\section{The truncation-rod profile and its anti-Bragg minimum}

A crystal that ends at a flat surface scatters X-rays along lines in reciprocal space that run parallel to the surface normal and pass through the bulk Bragg points. Let $q$ be the momentum transfer along the specular line, $d$ the layer spacing and $F(q)$ the structure factor of one layer. For an ideally terminated crystal with vanishing absorption, the intensity away from the Bragg points is
\begin{equation}
I(q)=\frac{|F(q)|^2}{4\sin^2(qd/2)} .
\label{eq:ctr}
\end{equation}
Midway between two Bragg points, at $qd=\pi$ modulo $2\pi$, the sine has modulus one. The whole crystal then scatters one quarter of the intensity that a single layer scatters at the same $q$. This section derives Eq.~(\ref{eq:ctr}) twice, first by adding layers in real space and then by adding the tails of Bragg peaks in reciprocal space.

\subsection{Geometry and conventions}

The outward surface normal is $+z$. The top layer lies at $z=0$ and the others at $z=-nd$ with $n=1,2,3,\dots$ The momentum transfer is the scattered minus the incident wave vector, and an electron density $\varrho(\mathbf r)$ scatters with the amplitude $\int\varrho\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$. On the specular rod $\mathbf q=q\hat{\mathbf z}$. With $\varrho_1$ the density of one layer placed at $z=0$, the layer structure factor is
\begin{equation}
F(q)=\int_{\text{surface cell}}\varrho_1(\mathbf r)\,e^{-iqz}\,d^3r .
\end{equation}
Factors common to all layers, such as the number of illuminated surface cells and the polarisation factor, are divided out, so that one isolated layer has intensity $|F|^2$. The phase advance per layer is
\begin{equation}
\varphi=qd .
\end{equation}

The substrate is a model of W(110): a body-centred cubic crystal with one atom per lattice point and an assumed lattice parameter $a=$ 0.32 nm. Its lattice vectors are $a(x,y,z)$ in cubic coordinates, with $x,y,z$ all integers or all half-odd integers. The component along the unit vector $(1,1,0)/\sqrt2$ is $a(x+y)/\sqrt2$, and $x+y$ is an integer in both cases. The atoms therefore lie in planes with the spacing
\begin{equation}
d=\frac{a}{\sqrt2} .
\end{equation}
Within a plane the lattice is generated by $\mathbf u=a(\tfrac12,-\tfrac12,\tfrac12)$ and $\mathbf v=a(\tfrac12,-\tfrac12,-\tfrac12)$. The vector $\mathbf w=a(\tfrac12,\tfrac12,\tfrac12)$ leads to the next plane. The volume $(\mathbf u\times\mathbf v)\cdot\mathbf w=a^3/2$ is that of the primitive cell, so these three vectors generate the whole lattice. Successive planes are thus identical up to a lateral shift. Since $\mathbf q$ has no lateral component on the specular rod, this shift adds no phase, and every layer contributes the same $F(q)$ times the phase factor of its height.

\subsection{First derivation: adding the layers}

The layer at $z=-nd$ has the phase factor $e^{-iq(-nd)}=e^{in\varphi}$. Let absorption reduce its amplitude by $e^{-n\varepsilon}$ with $\varepsilon>0$, where the factor covers the way in and the way out. In single scattering the total amplitude is $F\,S_\varepsilon$ with
\begin{equation}
S_\varepsilon(\varphi)=\sum_{n=0}^{\infty}\zeta^n,\qquad \zeta=e^{i\varphi-\varepsilon} .
\label{eq:sum}
\end{equation}
The first $N$ terms add up to $(1-\zeta^N)/(1-\zeta)$. Because $|\zeta|=e^{-\varepsilon}<1$, the part with $\zeta^N$ vanishes as $N\to\infty$, and
\begin{equation}
S_\varepsilon(\varphi)=\frac{1}{1-e^{i\varphi-\varepsilon}} .
\label{eq:geom}
\end{equation}
The squared modulus of the denominator is
\begin{equation}
1-2e^{-\varepsilon}\cos\varphi+e^{-2\varepsilon}
=(1-e^{-\varepsilon})^2+2e^{-\varepsilon}(1-\cos\varphi) .
\end{equation}
With $1-e^{-\varepsilon}=2e^{-\varepsilon/2}\sinh(\varepsilon/2)$ and $1-\cos\varphi=2\sin^2(\varphi/2)$ it becomes $4e^{-\varepsilon}[\sinh^2(\varepsilon/2)+\sin^2(\varphi/2)]$. The intensity of the absorbing crystal is therefore
\begin{equation}
\frac{I_\varepsilon}{|F|^2}=\frac{e^{\varepsilon}}{4\left[\sinh^2(\varepsilon/2)+\sin^2(\varphi/2)\right]} .
\label{eq:abs}
\end{equation}
Now hold $\varphi$ fixed at a value that is not a multiple of $2\pi$ and let $\varepsilon\to0$. The numerator tends to one, the hyperbolic sine tends to zero, and $\sin^2(\varphi/2)$ stays positive. The limit is
\begin{equation}
\frac{I}{|F|^2}=\frac{1}{4\sin^2(\varphi/2)} ,
\end{equation}
which is Eq.~(\ref{eq:ctr}).

At $\varphi=\pi$ the sum reads $1-e^{-\varepsilon}+e^{-2\varepsilon}-\dots=1/(1+e^{-\varepsilon})$. Neighbouring layers scatter in antiphase, and the slow decay of the terms leaves half of the first one as $\varepsilon\to0$. The amplitude is $F/2$ and the intensity $|F|^2/4$. Since $\sin^2(\varphi/2)\le1$, with equality at odd multiples of $\pi$, this is the minimum of the ratio $I/|F|^2$.

The phase advance $\varphi$ is varied between the Bragg points at $0$ and $2\pi$, and the figure shows the ratio $I/|F|^2$ on a logarithmic scale for vanishing absorption. The curve rises steeply towards both Bragg points and touches the line at one quarter midway between them. Over the broad middle part of the interval, the whole crystal scatters less than one isolated layer.

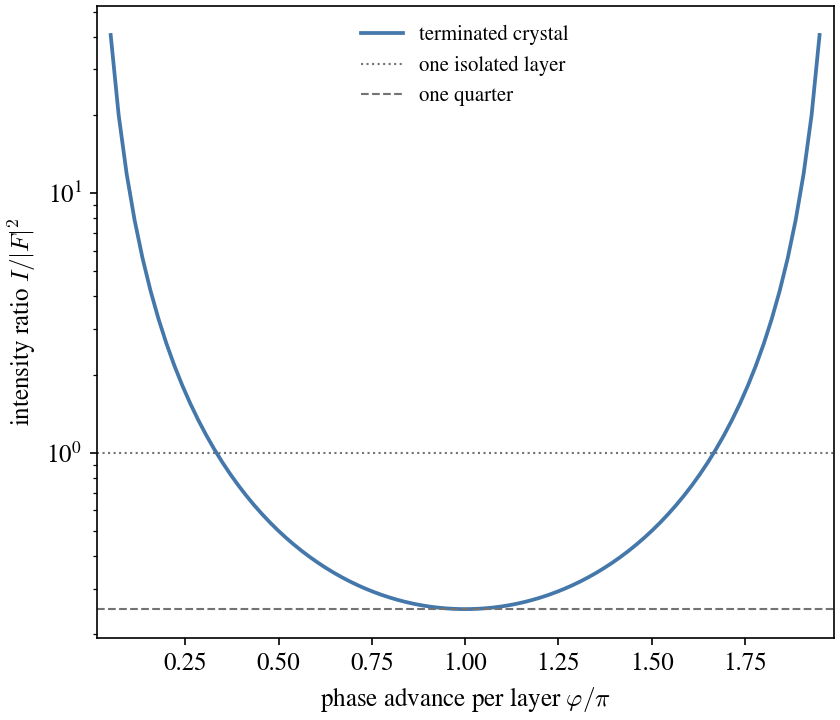

\subsection{Second derivation: adding the tails of the Bragg peaks}

The second route starts from a lattice of layers without a surface and cuts it by a window. Measure height in layers, $x=z/d$, and place the cut at $x=\tfrac12$, halfway between the top layer at $x=0$ and the first removed layer at $x=1$. Let the illumination decay into the crystal as $e^{\varepsilon x}$ with $\varepsilon>0$. The window, together with the scattering phase $e^{-i\varphi x}$, is the function
\begin{equation}
g(x)=\begin{cases}e^{wx}, & x<\tfrac12,\\ 0, & x>\tfrac12,\end{cases}
\qquad w=\varepsilon-i\varphi .
\end{equation}
The amplitude per unit $F$ is the sum of $g$ over all integer heights. It is the value at $x=0$ of the periodic function
\begin{equation}
P(x)=\sum_{n=-\infty}^{\infty}g(x-n),\qquad S_\varepsilon=P(0) .
\end{equation}

\paragraph{Fourier series of the cut lattice.}
$P$ has period one. It is smooth for $-\tfrac12<x<\tfrac12$ and jumps at the half-odd integers, so by Dirichlet's theorem its Fourier series, summed symmetrically over $m=-M,\dots,M$ with $M\to\infty$, converges to $P(0)$ at $x=0$. The integral over one period of the sum over shifted copies equals the integral of $g$ over the whole line. The coefficients are
\begin{equation}
c_m=\int_{-\infty}^{1/2}e^{(w-2\pi i m)x}\,dx
=\frac{(-1)^m e^{w/2}}{w-2\pi i m} ,
\end{equation}
where $e^{-i\pi m}=(-1)^m$ was used. Relabelling $m\to-m$ in the symmetric sum gives
\begin{equation}
S_\varepsilon=e^{(\varepsilon-i\varphi)/2}\sum_{m=-\infty}^{\infty}
\frac{(-1)^m}{\varepsilon-i(\varphi-2\pi m)} .
\label{eq:tails}
\end{equation}
Each term belongs to one Bragg point $q=2\pi m/d$ and is largest in modulus there. The rod is the coherent sum of these peaks.

\paragraph{The limit of weak absorption.}
The terms $m$ and $-m$ combine to $(-1)^m\,2w/(w^2+4\pi^2m^2)$. For $0\le\varepsilon\le1$ one has $|w|\le1+|\varphi|$, so for large $m$ the modulus of a pair is bounded by a constant over $m^2$ that does not depend on $\varepsilon$. The limit $\varepsilon\to0$ may then be taken term by term. For $\varphi$ not a multiple of $2\pi$,
\begin{equation}
S=i\,e^{-i\varphi/2}\sum_{m=-\infty}^{\infty}\frac{(-1)^m}{\varphi-2\pi m} .
\label{eq:poles}
\end{equation}

\paragraph{Evaluation of the sum.}
Take a real, non-integer number $s$ and expand $e^{isy}$ on $-\pi<y<\pi$ in the functions $e^{imy}$. The coefficients are
\begin{equation}
\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{i(s-m)y}\,dy
=\frac{\sin\pi(s-m)}{\pi(s-m)}=\frac{(-1)^m\sin\pi s}{\pi(s-m)} .
\end{equation}
At the interior point $y=0$ the function equals one and its series converges to it. Hence
\begin{equation}
\sum_{m=-\infty}^{\infty}\frac{(-1)^m}{s-m}=\frac{\pi}{\sin\pi s} .
\end{equation}
With $s=\varphi/2\pi$, division by $2\pi$ turns this into
\begin{equation}
\sum_{m=-\infty}^{\infty}\frac{(-1)^m}{\varphi-2\pi m}=\frac{1}{2\sin(\varphi/2)} .
\label{eq:csc}
\end{equation}
Insertion into Eq.~(\ref{eq:poles}) yields
\begin{equation}
S=\frac{i\,e^{-i\varphi/2}}{2\sin(\varphi/2)},\qquad
|S|^2=\frac{1}{4\sin^2(\varphi/2)} ,
\end{equation}
and multiplication by $|F|^2$ gives Eq.~(\ref{eq:ctr}) again.

\paragraph{The minimum as a sum of tails.}
At $\varphi=\pi$ the Bragg points $m=-k$ and $m=k+1$ lie equally far away on the two sides. Each contributes $(-1)^k/[\pi(2k+1)]$ to the sum in Eq.~(\ref{eq:csc}). The nearest $K$ pairs give
\begin{equation}
|S|_K=\frac{2}{\pi}\left|\sum_{k=0}^{K-1}\frac{(-1)^k}{2k+1}\right| ,
\end{equation}
and Leibniz's series, whose value is $\pi/4$, leads to $|S|=\tfrac12$. The corresponding intensities per $|F|^2$ are
\begin{center}
\begin{tabular}{cc}
pairs $K$ & $|S|_K^2$\\ \hline
1 & 0.405\\
2 & 0.180\\
3 & 0.304\\
4 & 0.212\\
\end{tabular}
\end{center}
The terms of the series alternate in sign and decrease in size, so successive values lie on opposite sides of $\tfrac14$. The two nearest Bragg peaks alone give $4/\pi^2$, which is more than the full sum. The more distant peaks supply the difference through interference.

\subsection{The minimum on the model substrate}

For the model crystal $d=$ 0.226 nm. The first Bragg point of the rod lies at $2\pi/d=$ 27.8 nm$^{-1}$ and the first anti-Bragg point at $\pi/d=$ 13.9 nm$^{-1}$. With incident wave number $k$ and glancing angle $\alpha$, specular reflection has $q=2k\sin\alpha$. At a photon energy of 10 keV the anti-Bragg point is reached at $\alpha=$ 7.87 degrees.

\paragraph{Absorption.}
Let the intensity decay over an assumed length $\Lambda=$ 2000 nm along the beam. A ray scattered at layer $n$ travels $2nd/\sin\alpha$ inside the crystal. Its intensity falls by $\exp[-2nd/(\Lambda\sin\alpha)]$ and its amplitude by the square root of this factor, so
\begin{equation}
\varepsilon=\frac{d}{\Lambda\sin\alpha} ,
\end{equation}
which is 8.26 × 10⁻⁴ at the anti-Bragg point. Equation~(\ref{eq:abs}) then gives $I_\varepsilon=(|F|^2/4)\,e^{\varepsilon}/\cosh^2(\varepsilon/2)$. This exceeds $|F|^2/4$ by the fraction 8.26 × 10⁻⁴. Absorption raises the minimum because it weakens the cancellation between neighbouring layers.

\paragraph{Width of the weak region.}
The crystal scatters less than one isolated layer where $4\sin^2(\varphi/2)>1$, that is, for $\pi/3<\varphi<5\pi/3$. This interval fills two thirds of the distance between Bragg points. Around its centre, with $\varphi=\pi+\delta$, the profile is
\begin{equation}
\frac{I}{|F|^2}=\frac{1}{4\cos^2(\delta/2)}=\frac14\left(1+\frac{\delta^2}{4}+O(\delta^4)\right) .
\end{equation}

\paragraph{Effect of the layer structure factor.}
The ratio $I/|F|^2$ has its minimum at $\varphi=\pi$, but $I$ itself also follows the variation of $F$. Let the laterally averaged layer density be a Gaussian in $z$ with an assumed standard deviation $\sigma=$ 0.03 nm. Then $|F|^2\propto e^{-\sigma^2q^2}$, and between the first two Bragg points
\begin{equation}
\ln I=\text{const}-\frac{\sigma^2}{d^2}\varphi^2-2\ln\sin\frac{\varphi}{2} .
\end{equation}
Setting the derivative to zero gives
\begin{equation}
\cot\frac{\varphi}{2}=-\frac{2\sigma^2}{d^2}\,\varphi .
\end{equation}
The second derivative of $\ln I$ is $1/[2\sin^2(\varphi/2)]-2\sigma^2/d^2$. It is positive on $0<\varphi<2\pi$ when $\sigma<d/2$, as holds here, so there is a single minimum. The cotangent is negative at this minimum, which therefore lies beyond the midpoint, at $q=$ 1.075 times $\pi/d$. The statement about one quarter thus compares crystal and layer at the same $q$, and it holds at the midpoint itself.

\paragraph{Response to a growing layer.}
Let a metal film begin to grow with its first layer at $z=+d$, and let it cover the fraction $\Theta$ of the surface coherently. Its structure factor per substrate surface cell is taken as $\rho F$, with $\rho$ real and positive. On the specular rod all covered cells scatter in phase with one another, so the layer adds $\rho\Theta e^{-i\varphi}$ to $S$. At $\varphi=\pi$, where $S=\tfrac12$,
\begin{equation}
\frac{I(\Theta)}{|F|^2}=\left(\frac12-\rho\Theta\right)^2 .
\end{equation}
For $\rho\ge\tfrac12$ the intensity vanishes at $\Theta=1/(2\rho)$. With an assumed ratio $\rho=$ 0.8 this happens at $\Theta=$ 0.625. The completed layer then scatters 0.360 times the intensity of the bare substrate. For $\rho=1$ the zero lies at half coverage, and the completed layer restores the initial intensity, since the crystal has then grown by one layer of its own kind.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both derivations use single scattering and a wave number inside the crystal equal to that in vacuum. All layers have the same structure factor and the same spacing up to the termination, and the surface is flat across the coherently illuminated area. The waves from all depths that contribute are mutually coherent. The result holds for $\varphi$ not a multiple of $2\pi$; at a Bragg point Eq.~(\ref{eq:abs}) gives $1/(1-e^{-\varepsilon})^2$, which diverges as $\varepsilon\to0$.

Both routes also take the crystal to be infinitely deep first and the absorption to zero afterwards. The order matters. Without absorption, $N$ layers give
\begin{equation}
\frac{I_N}{|F|^2}=\frac{\sin^2(N\varphi/2)}{\sin^2(\varphi/2)} ,
\end{equation}
which at $\varphi=\pi$ equals one for odd $N$ and zero for even $N$ and so has no limit. For $\varphi$ not a multiple of $2\pi$, the average of $\sin^2(N\varphi/2)$ over many successive $N$ is $\tfrac12$, and the average intensity is twice that of Eq.~(\ref{eq:ctr}). The slab has two faces, and each contributes one truncation rod to this average. Absorption in the infinitely deep crystal removes the lower face.

\paragraph{The layer sum.}
The first route assumes that the amplitudes of successive layers have a constant ratio $\zeta$ with $|\zeta|<1$. It needs no reference to the crystal above the surface and no Fourier expansion. If the uppermost layers differ in height, occupation or structure factor, their terms in Eq.~(\ref{eq:sum}) are replaced one by one, while the remaining layers still form a geometric series.

\paragraph{The sum of Bragg tails.}
The second route assumes that the crystal is a section of an unbounded periodic stack, selected by a window with a sharp edge. It needs the convergence theorem for Fourier series of piecewise smooth functions, and the symmetric order of summation belongs to the result. The position of the edge is a free choice within the gap $0<x<1$, because every such window selects the same layers. Moving the edge from $x=\tfrac12$ to $x=b$ replaces the factor $(-1)^m$ in Eq.~(\ref{eq:poles}) by $e^{2\pi i m b}$ and the prefactor $e^{-i\varphi/2}$ by $e^{-i\varphi b}$. The phases of the single tails thus depend on the choice of $b$, whereas their moduli $1/|\varphi-2\pi m|$ and their sum $S$ do not.